# Lifshitz invariants and the long-period cycloid: comments in the margin

**Conventions.** The field $\mathbf m(\mathbf r)$ is a unit vector along the magnetisation. It is an axial vector and odd under time reversal. The energy density is

$$f=A(\nabla\mathbf m)^2+f_L+K(1-m_z^2),\qquad (\nabla\mathbf m)^2=\sum_{k,i}(\partial_k m_i)^2 ,$$

with $A>0$ and $K\ge 0$, so that $z$ is an easy axis when $K>0$. The part $f_L$ is linear in gradients and quadratic in $\mathbf m$, and its strength is called $D$. Coefficients are constant in space. Applied field, magnetostatic energy, surfaces and other anisotropies are left out. Textures are periodic unless a single wall is named, and $\langle\cdot\rangle$ is the average over a period. The uniform state along $\pm z$ has $f=0$.

## Comment 1, beside "antisymmetric in $i$ and $j$"

**Problem.** A term linear in gradients could be any combination of the 27 products $m_i\partial_k m_j$. Why is it enough to keep $m_i\partial_k m_j-m_j\partial_k m_i$, and how many of these are independent?

**Solution.** Split the product:

$$m_i\partial_k m_j=\tfrac12\,\partial_k(m_i m_j)+\tfrac12\,(m_i\partial_k m_j-m_j\partial_k m_i).$$

The first part is a derivative of a periodic function. With a constant coefficient its average over a period is zero, so it cannot favour one periodic texture over another. The second part is not a total derivative and survives.

There are three antisymmetric pairs $(i,j)$ and three directions $k$, hence nine surviving terms. They are the components of

$$w_{lk}=(\mathbf m\times\partial_k\mathbf m)_l .$$

The index $l$ names the axis about which $\mathbf m$ turns, and $k$ names the direction in which one walks while it turns. A Lifshitz invariant therefore ties a sense of rotation to a direction in the crystal.

## Comment 2, beside "contains a vector component"

**Problem.** State the symmetry condition precisely for a uniform order parameter, and count the invariants of a magnetisation in the groups $T$, $O$, $T_d$, $C_{2v}$ and $C_{nv}$ with $n\ge3$.

**Solution.** Let the order parameter carry the real representation $\Gamma$ of the point group $G$, and let $V$ be the representation of a polar vector, which is that of $\partial_k$. The antisymmetric terms then transform as $\Lambda^2\Gamma\otimes V$, where $\Lambda^2\Gamma$ is the antisymmetrised square. An invariant exists precisely when this product contains the identity representation. For real representations this means that $\Lambda^2\Gamma$ and $V$ share an irreducible constituent. Sharing one constituent is enough; the whole of $V$ need not occur. Time reversal adds no condition, because the terms are quadratic in $\mathbf m$.

For the magnetisation, an element $g$ with $3\times3$ matrix $g$ acts on $\mathbf m$ by $\det(g)\,g$. This is a proper rotation even when $g$ is a mirror. The cross product of two vectors turns with the same proper rotation, so the character of $\Lambda^2\Gamma$ is $\det(g)\,\chi(g)$ with $\chi(g)=\mathrm{tr}\,g$. The number of independent invariants is

$$n_L=\frac1{|G|}\sum_{g\in G}\det(g)\,\chi(g)^2 .$$

A rotation by $\varphi$ has $\chi=1+2\cos\varphi$, a mirror has $\chi=1$, and a fourfold rotoreflection has $\chi=-1$. The sums, class by class, are:

| group | sum over the elements | $n_L$ |
|---|---|---|
| $T$ | $9+8\cdot0+3\cdot1=12$ | 1 |
| $O$ | $9+8\cdot0+3\cdot1+6\cdot1+6\cdot1=24$ | 1 |
| $T_d$ | $9+8\cdot0+3\cdot1-6\cdot1-6\cdot1=0$ | 0 |
| $C_{2v}$ | $9+1-1-1=8$ | 2 |
| $C_{3v}$ | $9+2\cdot0-3\cdot1=6$ | 1 |

For $C_{nv}$ with $n\ge3$ the rotations contribute $\sum(1+2\cos\varphi)^2=3n$, because the sums of $\cos\varphi$ and $\cos2\varphi$ over the $n$ rotations vanish. The $n$ mirrors contribute $-n$. The order of the group is $2n$, so $n_L=1$. For $n=2$ the sum of $\cos2\varphi$ does not vanish, which is why $C_{2v}$ has a second invariant.

Two consequences follow from the formula.

- If $G$ contains the inversion, each $g$ has a partner $-g$ with the same $\chi^2$ and the opposite determinant. Then $n_L=0$.
- In $C_{3v}$ the magnetisation splits into $m_z$, of type $A_2$, and the pair $(m_x,m_y)$, of type $E$. The square $\Lambda^2A_2$ is zero and $\Lambda^2E=A_2$, while $V=A_1+E$. Neither part has an invariant by itself. The shared constituent $E$ comes from the mixed product $A_2\otimes E$. The invariant must therefore couple $m_z$ to the in-plane components.

## Comment 3, beside "the invariant reads"

**Problem.** Find the explicit invariants for $T$, $O$ and $C_{nv}$ with $n\ge3$.

**Solution.** Write $f_L=\sum_{lk}D_{lk}w_{lk}$. The first index of $w$ is axial and the second is polar, so invariance requires

$$D=\det(g)\,g\,D\,g^{T}\quad\text{for every } g\in G,$$

where $D$ stands for the matrix $D_{lk}$.

*Groups $T$ and $O$.* The twofold rotations about $x$, $y$ and $z$ each reverse the sign of two axes, which removes all off-diagonal elements. The threefold rotation that permutes the axes makes the diagonal elements equal. A multiple of the unit matrix is left, and the further rotations of $O$ do not change it. Since $\sum_k w_{kk}=-\mathbf m\cdot\nabla\times\mathbf m$, the choice $D_{lk}=-D\,\delta_{lk}$ gives

$$f_L=D\,\mathbf m\cdot\nabla\times\mathbf m .$$

*Group $C_{nv}$.* Let $z$ be the rotation axis. The $n$-fold rotation with $n\ge3$ leaves

$$D_{lk}\to\begin{pmatrix}a&-b&0\\ b&a&0\\ 0&0&c'\end{pmatrix}.$$

The elements linking $z$ to the plane vanish because no in-plane vector is fixed by the rotation. The mirror $x\to-x$ has determinant $-1$. It reverses $a$ and $c'$ and preserves $b$, so $a=c'=0$. With $b=D$,

$$f_L=D\,(w_{yx}-w_{xy})=D\,(m_z\nabla\cdot\mathbf m-\mathbf m\cdot\nabla m_z).$$

The derivative $\partial_z$ seems to occur in the last form, but its two contributions, $m_z\partial_zm_z$ and $-m_z\partial_zm_z$, cancel. No energy linear in the wave vector can be gained by a modulation along the polar axis. The remaining matrix commutes with every rotation about $z$, so $f_L$ treats all in-plane directions alike.

## Comment 4, beside "the period is $4\pi A/|D|$"

**Problem.** Set $K=0$. Find the lowest energy in $C_{nv}$ ($n\ge3$) among all periodic unit-vector textures, not just among spirals, and a texture that reaches it.

**Solution.** *Lower bound.* Expand $\mathbf m(\mathbf r)=\sum_{\mathbf q}\mathbf m_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. The average energy is

$$\langle f\rangle=\sum_{\mathbf q}\mathbf m_{\mathbf q}^\dagger\,[A q^2+D\,B(\mathbf q)]\,\mathbf m_{\mathbf q},\qquad
B=i\begin{pmatrix}0&0&-q_x\\0&0&-q_y\\q_x&q_y&0\end{pmatrix}.$$

The characteristic polynomial of $B$ is $\lambda^3-(q_x^2+q_y^2)\lambda$. Its eigenvalues are $0$ and $\pm q_\perp$ with $q_\perp=\sqrt{q_x^2+q_y^2}$. Every term is thus at least $(Aq_\perp^2-|D|q_\perp)\,|\mathbf m_{\mathbf q}|^2$. Completing the square gives $Aq_\perp^2-|D|q_\perp\ge-\tfrac{1}{4}D^2/A$. The unit length implies $\sum_{\mathbf q}|\mathbf m_{\mathbf q}|^2=1$, so

$$\langle f\rangle\ge-\frac{D^2}{4A}.$$

*A texture that reaches it.* Take $\mathbf m=(\sin qx,0,\cos qx)$. Then $m_z\partial_xm_x-m_x\partial_xm_z=q$, and $f=Aq^2+Dq$. The minimum lies at $q=-\tfrac{1}{2}D/A$ and equals the bound. After the distance

$$L_0=\frac{2\pi}{|q|}=\frac{4\pi A}{|D|}$$

the magnetisation repeats. The sign of $D$ fixes the sense of rotation, and its magnitude fixes the period.

The plane in which $\mathbf m$ turns contains the wave vector and the polar axis, which makes the texture a cycloid. By the isotropy found in Comment 3, $x$ may be replaced by any in-plane direction.

*The cubic counterpart.* For $D\,\mathbf m\cdot\nabla\times\mathbf m$ the matrix $B$ is replaced by $i\mathbf q\times$, with eigenvalues $0,\pm|\mathbf q|$. The same bound follows. The texture $\mathbf m=(\cos qz,\sin qz,0)$ has $\mathbf m\cdot\nabla\times\mathbf m=-q$ and reaches the bound at $q=\tfrac{1}{2}D/A$. Here $\mathbf m$ turns in the plane normal to the wave vector, so the texture is a helix with the same period.

*Why the uniform state fails.* At small $q$ the gain is linear in $|q|$ and the exchange cost is quadratic. Without anisotropy, any nonzero $D$ is sufficient.

## Comment 5, beside "the uniform state is unstable"

**Problem.** Let $K>0$. Does the uniform state along $z$ lose its stability against small deviations when $D$ grows?

**Solution.** Put $\mathbf m=(u,v,\sqrt{1-u^2-v^2})$ with small $u$ and $v$. Then $m_z=1-\tfrac12(u^2+v^2)+\dots$, and

$$m_z\nabla\cdot\mathbf m-\mathbf m\cdot\nabla m_z=\partial_xu+\partial_yv+(\text{third order}).$$

The linear part averages to zero, and there is no quadratic part. To second order

$$\langle f\rangle=\big\langle A[(\nabla u)^2+(\nabla v)^2]+K(u^2+v^2)\big\rangle ,$$

which is positive for every nonzero deviation and does not contain $D$. No small-amplitude mode softens. The instability to long-period modulation is a matter of comparing energies: a texture with large rotation angles falls below a uniform state that remains a local minimum. 

## Comment 6, beside "unless $|D|>(4/\pi)\sqrt{AK}$"

**Problem.** Derive the threshold for textures $\mathbf m=(\sin\theta(x),0,\cos\theta(x))$. Explain why inserting the cycloid of Comment 4 gives a different number.

**Solution.** For these textures

$$f=A\theta'^2+D\theta'+K\sin^2\theta .$$

*Below the threshold.* Over one period $\theta$ changes by $2\pi\nu$ with an integer $\nu$. From $(\sqrt A\,|\theta'|-\sqrt K\,|\sin\theta|)^2\ge0$,

$$\int (A\theta'^2+K\sin^2\theta)\,dx\ \ge\ 2\sqrt{AK}\int|\sin\theta|\,|\theta'|\,dx\ \ge\ 8|\nu|\sqrt{AK},$$

because $\int_0^{\pi}\sin\theta\,d\theta=2$ and the path covers at least $2|\nu|$ half turns. The Lifshitz term integrates to $2\pi\nu D\ge-2\pi|\nu||D|$. The energy per period and unit area is at least $2|\nu|\,(4\sqrt{AK}-\pi|D|)$. For $|D|\le(4/\pi)\sqrt{AK}$ it cannot be negative, and the uniform state is lowest within this class.

*Above the threshold.* A single half turn that satisfies $|\theta'|=\sqrt{K/A}\,\sin\theta$ turns the inequality into an equality. Its profile is $\theta=2\arctan e^{\pm x/\delta}$ with $\delta=\sqrt{A/K}$. With the favourable sense of rotation its energy per area is

$$\sigma=4\sqrt{AK}-\pi|D| .$$

The domains on both sides have zero energy. Once $\sigma<0$, inserting a wall lowers the energy, and the uniform state is not the ground state. The threshold is

$$D_c=\frac4\pi\sqrt{AK}.$$

*The trap.* The evenly rotating cycloid has $\langle\sin^2\theta\rangle=\tfrac12$ and energy $\tfrac{1}{2}K-\tfrac{1}{4}D^2/A$. Requiring this to be negative gives $|D|>\sqrt2\,\sqrt{AK}$. This value lies above $D_c$, so the condition is too strict. Between the two values the even cycloid loses against the uniform state, while an uneven rotation, fast through the plane and slow near $\pm z$, still wins.

## Comment 7, beside "anisotropy distorts the spiral"

**Problem.** For $|D|>D_c$ find the texture of lowest energy within the class of Comment 6, and its period $L$. Show that $L\ge L_0$.

**Solution.** Add a constant $c>0$ to $f$ and repeat the inequality:

$$A\theta'^2+K\sin^2\theta+c\ \ge\ 2\sqrt{A(c+K\sin^2\theta)}\;|\theta'| .$$

Define $G(c)=2\int_0^\pi\sqrt{A(c+K\sin^2\theta)}\,d\theta$. Integration over a period gives

$$\int(f+c)\,dx\ \ge\ 2|\nu|\,[G(c)-\pi|D|].$$

The function $G$ increases from $G(0)=4\sqrt{AK}=\pi D_c$ without limit. Exactly one $c$ therefore satisfies $G(c)=\pi|D|$, and for this value $\langle f\rangle\ge-c$. Equality holds when

$$A\theta'^2=c+K\sin^2\theta$$

with the favourable sense of rotation. This is the sought texture, and its energy density is $-c$.

Set $\mu=K/(K+c)$ and use the complete elliptic integrals with parameter $\mu$,

$$\mathcal K(\mu)=\int_0^{\pi/2}\!\frac{dt}{\sqrt{1-\mu\sin^2t}},\qquad \mathcal E(\mu)=\int_0^{\pi/2}\!\sqrt{1-\mu\sin^2t}\;dt .$$

Then $G=4\sqrt{AK/\mu}\;\mathcal E(\mu)$, and the condition on $c$ becomes

$$\frac{\mathcal E(\mu)}{\sqrt\mu}=\frac{|D|}{D_c}.$$

The period is the distance for a full turn,

$$L=2\int_0^\pi\frac{\sqrt A\,d\theta}{\sqrt{c+K\sin^2\theta}}=4\sqrt{\frac{A\mu}{K}}\;\mathcal K(\mu).$$

Eliminating $K$ with the condition on $\mu$ gives

$$L=L_0\,\frac{4}{\pi^2}\,\mathcal K(\mu)\,\mathcal E(\mu).$$

The Cauchy–Schwarz inequality, applied to the two integrands, yields $\mathcal K\mathcal E\ge(\pi/2)^2$, hence $L\ge L_0$. For $K\to0$ one has $\mu\to0$ and $L\to L_0$. For $|D|\to D_c$ from above one has $\mu\to1$, $\mathcal K\to\infty$ and $L\to\infty$: the cycloid dissolves into walls that move infinitely far apart.

## Comment 8, beside "for example GaV$_4$S$_8$"

**Problem.** Describe GaV$_4$S$_8$ with point group $C_{3v}$ by the energy density above, with $z$ along the threefold axis. Take the assumed model parameters $A=$ 5 × 10⁻¹⁴ J/m and $D=$ 3 × 10⁻⁵ J/m², and two assumed easy-axis constants, $K_1=$ 5000 J/m³ and $K_2=$ 16000 J/m³. Which texture is lowest within the class of Comment 6 in each case, and what is its period?

**Solution.** *Symmetry.* Comment 2 gives one invariant for $C_{3v}$, and Comment 3 gives its form, $D(m_z\nabla\cdot\mathbf m-\mathbf m\cdot\nabla m_z)$. The modulation is a cycloid with its wave vector normal to the threefold axis. Within this energy density the in-plane direction of the wave vector remains free. The following numbers belong to the model, since they rest on assumed parameters.

*Without anisotropy.* The period is $L_0=4\pi A/D=$ 20.9 nm.

*Threshold.* Solving $D=(4/\pi)\sqrt{AK}$ for the anisotropy gives

$$K_c=\frac{\pi^2D^2}{16A},$$

which is 1.11 × 10⁴ J/m³. The even cycloid would have suggested $\tfrac{1}{2}D^2/A=$ 9000 J/m³, a smaller value, as Comment 6 requires.

The plot below shows the average energy density against $K$ for the lowest texture within the class of Comment 6 and for the even cycloid, with $A=$ 5 × 10⁻¹⁴ J/m and $D=$ 3 × 10⁻⁵ J/m² held fixed. The even cycloid rises above the uniform state at $K=\tfrac{1}{2}D^2/A$, while the unevenly rotating one stays below it up to $K_c$. Beyond $K_c$ the lowest texture is the uniform state itself, at zero energy.

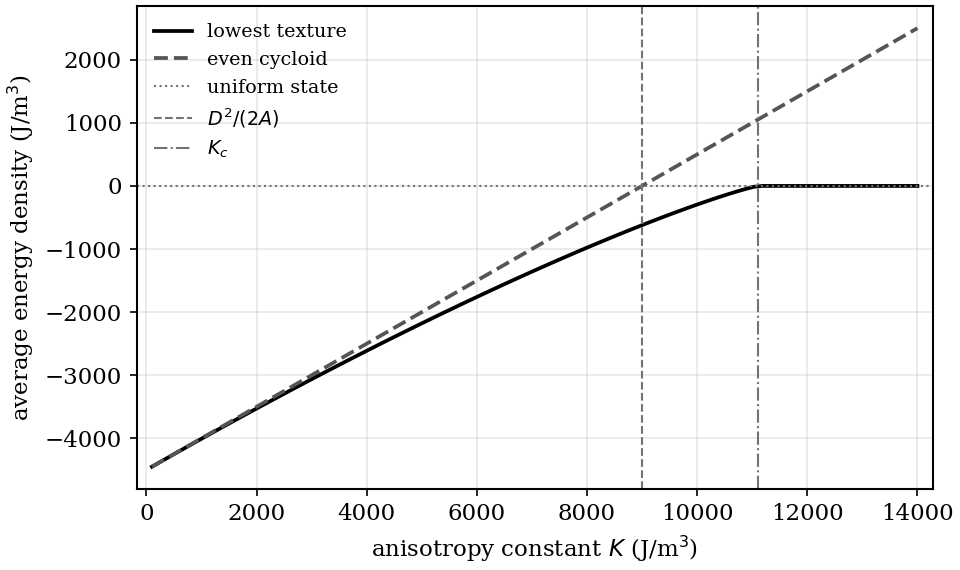

*First case, $K_1<K_c$.* Here $D_c=$ 2.01 × 10⁻⁵ J/m², below $D$, so the cycloid wins. The condition $\mathcal E(\mu)/\sqrt\mu=D/D_c$ has the root $\mu=$ 0.697. The period is $L=$ 21.9 nm, longer than $L_0$. The energy density lies 2180 J/m³ below that of the uniform state, while the even cycloid lies 2000 J/m³ below it. The rotation rate $|\theta'|$ is largest where $\mathbf m$ lies in the plane and smallest where it points along $\pm z$. The ratio of the two rates is $\sqrt{(c+K_1)/c}=1/\sqrt{1-\mu}=$ 1.82.

*Second case, $K_2>K_c$.* Here $D_c=$ 3.60 × 10⁻⁵ J/m², above $D$. Even a wall with the favourable sense of rotation costs $\sigma=$ 1.89 × 10⁻⁵ J/m², which is positive. The uniform state along the threefold axis is lowest, and there is no finite period. The Lifshitz invariant is still present, with the same $D$. Symmetry permits the cycloid, and the ratio of $|D|$ to $\sqrt{AK}$ decides whether it forms.